Dear colleague,

A learned surrogate can carry a guaranteed maximum temperature error even when the true temperature field is unknown. For a surrogate that meets the boundary conditions exactly, a bound on how badly it violates the heat equation is enough. The six problems below build this certificate and apply it to a model silicon carbide die cooled by boiling.

The die is a rectangular block of thickness $L$ and constant conductivity $k>0$. The coordinate $z$ runs from the top face, $z=0$, down to the cooled base, $z=L$. The top and the sides are insulated, and $q$ is the heat released per volume.

\subsection*{Problem 1. From boiling to a film coefficient}

Let the base lose the heat flux $C\theta^3$ to the coolant, where $\theta=T-T_{\rm sat}$ is the superheat above the saturation temperature and $C>0$ is constant. Linearize this law about the superheat $\theta_*>0$ and write it as a film condition.

\textbf{Solution.} The tangent to the flux curve at $\theta_*$ is
\begin{equation}
C\theta_*^3+3C\theta_*^2(\theta-\theta_*)
=3C\theta_*^2\left(\theta-\tfrac23\theta_*\right).
\end{equation}
The linearized base condition is therefore
\begin{equation}
-k\,\frac{\partial T}{\partial z}=h\,(T-T_r),\qquad
h=3C\theta_*^2,\qquad T_r=T_{\rm sat}+\tfrac23\theta_* .
\label{eq:film}
\end{equation}
The coefficient $h$ is the slope of the boiling curve, which is three times the ratio of flux to superheat at $\theta_*$. From here on, $T$ denotes the steady temperature that obeys \eqref{eq:film}, and the certificate measures the distance to this linearized model.

\subsection*{Problem 2. An equation for the unknown error}

The surrogate $T_s$ satisfies the insulation conditions and \eqref{eq:film} exactly. Both $T$ and $T_s$ are twice continuously differentiable on the closed block. Define the residual
\begin{equation}
R=k\nabla^2T_s+q,\qquad |R|\le r \text{ throughout the block.}
\label{eq:res}
\end{equation}
Which problem does the error $e=T_s-T$ solve?

\textbf{Solution.} The true field obeys $k\nabla^2T+q=0$. Subtracting this from the definition of $R$ removes the heat source:
\begin{equation}
k\nabla^2e=R .
\label{eq:err}
\end{equation}
Subtracting the boundary conditions removes $T_r$. The normal derivative of $e$ vanishes on the top and sides, and at the base
\begin{equation}
-k\,\frac{\partial e}{\partial z}=h\,e .
\label{eq:errbase}
\end{equation}
The error is thus the temperature rise produced by a fictitious heat source $-R$ in the same die.

\subsection*{Problem 3. The worst uniform source}

Find the temperature rise $w(z)$ produced by the uniform source $r$ under the boundary conditions of the error.

\textbf{Solution.} We need $-kw''=r$ with $w'(0)=0$. One integration gives $-kw'(z)=rz$, so the flux $rL$ reaches the base, and \eqref{eq:errbase} gives $w(L)=rL/h$. Integrating upward from the base,
\begin{equation}
w(z)=\frac{rL}{h}+\int_z^L\frac{rs}{k}\,ds
=r\left(\frac{L^2-z^2}{2k}+\frac{L}{h}\right).
\label{eq:w}
\end{equation}
This profile is largest at the top, where
\begin{equation}
w(0)=rL\left(\frac{L}{2k}+\frac1h\right).
\end{equation}

\subsection*{Problem 4. The certificate}

Show that $|e|\le w$ at every point, whatever the spatial pattern of $R$.

\textbf{Solution.} Put $u=w-e$. Equations \eqref{eq:err} and \eqref{eq:w} give
\begin{equation}
-k\nabla^2u=r+R\ge0 ,
\end{equation}
and $u$ inherits the boundary conditions of $e$. To show that $u$ is nowhere negative, let $m=\min(u,0)$. Multiply the last equation by $m$ and integrate by parts over the block. The insulated faces contribute nothing, while the base contributes its film term:
\begin{equation}
k\int\nabla u\cdot\nabla m\,dV+h\int_{z=L}u\,m\,dA
=\int(r+R)\,m\,dV .
\end{equation}
Where $u<0$ we have $m=u$. Elsewhere $m=0$, and its gradient vanishes except possibly on a set of zero volume. Hence
\begin{equation}
k\int|\nabla m|^2\,dV+h\int_{z=L}m^2\,dA
=\int(r+R)\,m\,dV\le0 .
\end{equation}
Both terms on the left are nonnegative, so both vanish. The first makes $m$ constant and the second makes that constant zero. Therefore $u\ge0$, that is, $e\le w$.

The function $-e$ solves the same problem with $-R$ in place of $R$, and $|-R|\le r$ as well. The same argument gives $-e\le w$. Together,
\begin{equation}
|T_s-T|\le w(z)\le rL\left(\frac{L}{2k}+\frac1h\right).
\label{eq:cert}
\end{equation}

The constant cannot be lowered under these premises. The surrogate $T_s=T+w$ meets all boundary conditions, has the residual $R=-r$, and reaches the bound at the top face.

\subsection*{Problem 5. A residual that changes sign}

Let the die have side $A$ along $x$, and let a surrogate have $R=-r\cos\kappa x$ with $\kappa=\pi/A$. Find its largest error.

\textbf{Solution.} The form $e=f(z)\cos\kappa x$ respects the insulated sides, since $\sin\kappa x$ vanishes at $x=0$ and $x=A$. Equation \eqref{eq:err} becomes $f''-\kappa^2f=-r/k$. With $f'(0)=0$ and $-kf'(L)=hf(L)$ its solution is
\begin{equation}
f(z)=\frac{r}{k\kappa^2}\left[1-
\frac{h\cosh\kappa z}{h\cosh\kappa L+k\kappa\sinh\kappa L}\right].
\label{eq:mode}
\end{equation}
The bracket is positive and decreases with $z$, so the largest error is $f(0)$. As $\kappa\to0$ at fixed $L$, $f(0)$ tends to the right side of \eqref{eq:cert}. At finite $\kappa$, heat also flows sideways between the regions of opposite sign.

\subsection*{Problem 6. Certifying the silicon carbide model}

The die is 0.35 mm thick and 5 mm on each side, with an assumed conductivity of 350 W\,m$^{-1}$\,K$^{-1}$. The boiling law has the assumed constant $C={}$100 W\,m$^{-2}$\,K$^{-3}$ and is linearized at a superheat of 15 K.

The residual is evaluated on a rectangular grid that includes the faces of the die, with spacing $a={}$0.05 mm along both sides and $b={}$0.01 mm through the thickness. The largest magnitude found is $\rho={}$0.05 W\,mm$^{-3}$. Between grid points $R$ is continuously differentiable, with an assumed gradient bound $|\nabla R|\le G={}$0.2 W\,mm$^{-4}$ throughout the die.

Find the certified error. Then find the largest sampled residual that would still certify an error of 0.5 K.

\textbf{Solution.} The certificate needs a bound at every point, so the samples must first be extended to the gaps. The point of a grid cell farthest from its nearest corner is the centre, at half the cell diagonal:
\begin{equation}
d=\tfrac12\sqrt{2a^2+b^2},\qquad r=\rho+Gd .
\label{eq:sample}
\end{equation}
The second relation follows by integrating the gradient along the straight line from the nearest grid point. Here $d$ is 0.0357 mm and $r$ is 0.0571 W\,mm$^{-3}$.

Equation \eqref{eq:film} gives a film coefficient of 6.75 W\,cm$^{-2}$\,K$^{-1}$. Inserting these values in \eqref{eq:cert},
\begin{equation}
|T_s-T|\le rL\left(\frac{L}{2k}+\frac1h\right)=B ,
\end{equation}
with $B={}$0.306 K. At every point of the die, the surrogate lies within this distance of the linearized model's temperature. At the base the sharper bound $w(L)=rL/h$ is 0.296 K. The film term thus supplies 96.7 percent of $B$.

For a tolerance $\tau$, solving \eqref{eq:cert} and \eqref{eq:sample} for the sampled residual gives
\begin{equation}
\rho_{\max}=\frac{\tau}{L\left(\dfrac{L}{2k}+\dfrac1h\right)}-Gd .
\end{equation}
For $\tau={}$0.5 K this is 0.0861 W\,mm$^{-3}$. The sampled value lies below it, so the surrogate passes.

Problem 5 supplies a comparison with a known error. A second surrogate, whose residual is $-r\cos(\pi x/A)$ with the same $r$, has a largest error of 0.177 K by \eqref{eq:mode}. This lies below $B$, as the certificate requires. The difference is the price of using the magnitude of the residual without its spatial pattern.

The largest error of the second surrogate is compared with the certified bound $B$ in the figure as the side $A$ varies, with $r={}$0.0571 W\,mm$^{-3}$, $L={}$0.35 mm, $k={}$350 W\,m$^{-1}$\,K$^{-1}$ and $h={}$6.75 W\,cm$^{-2}$\,K$^{-1}$ held fixed. On a narrow die the error is a small fraction of the bound, and as the die widens it rises towards $B$, the limit $\kappa\to0$ of Problem 5.

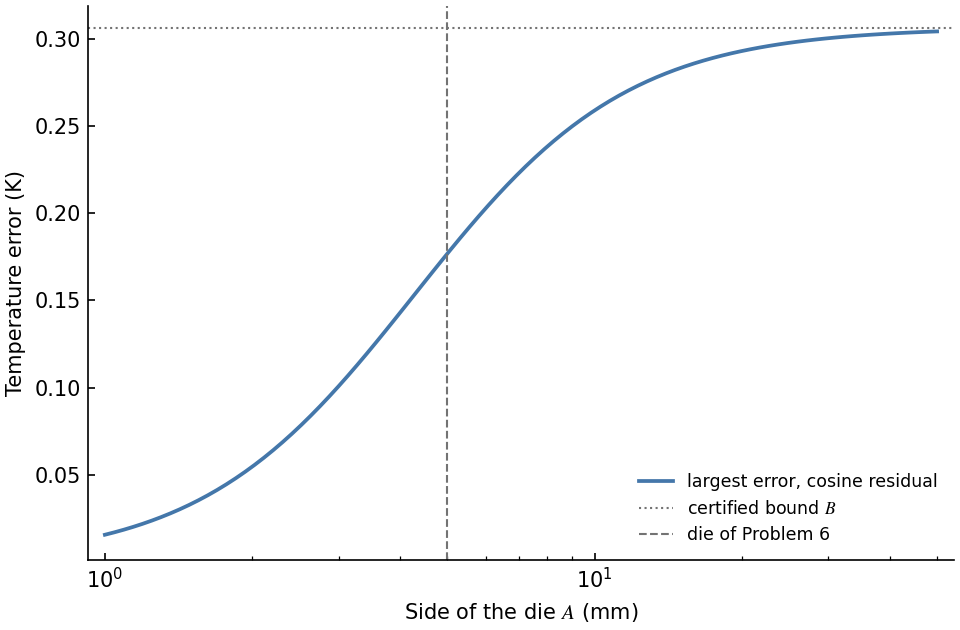

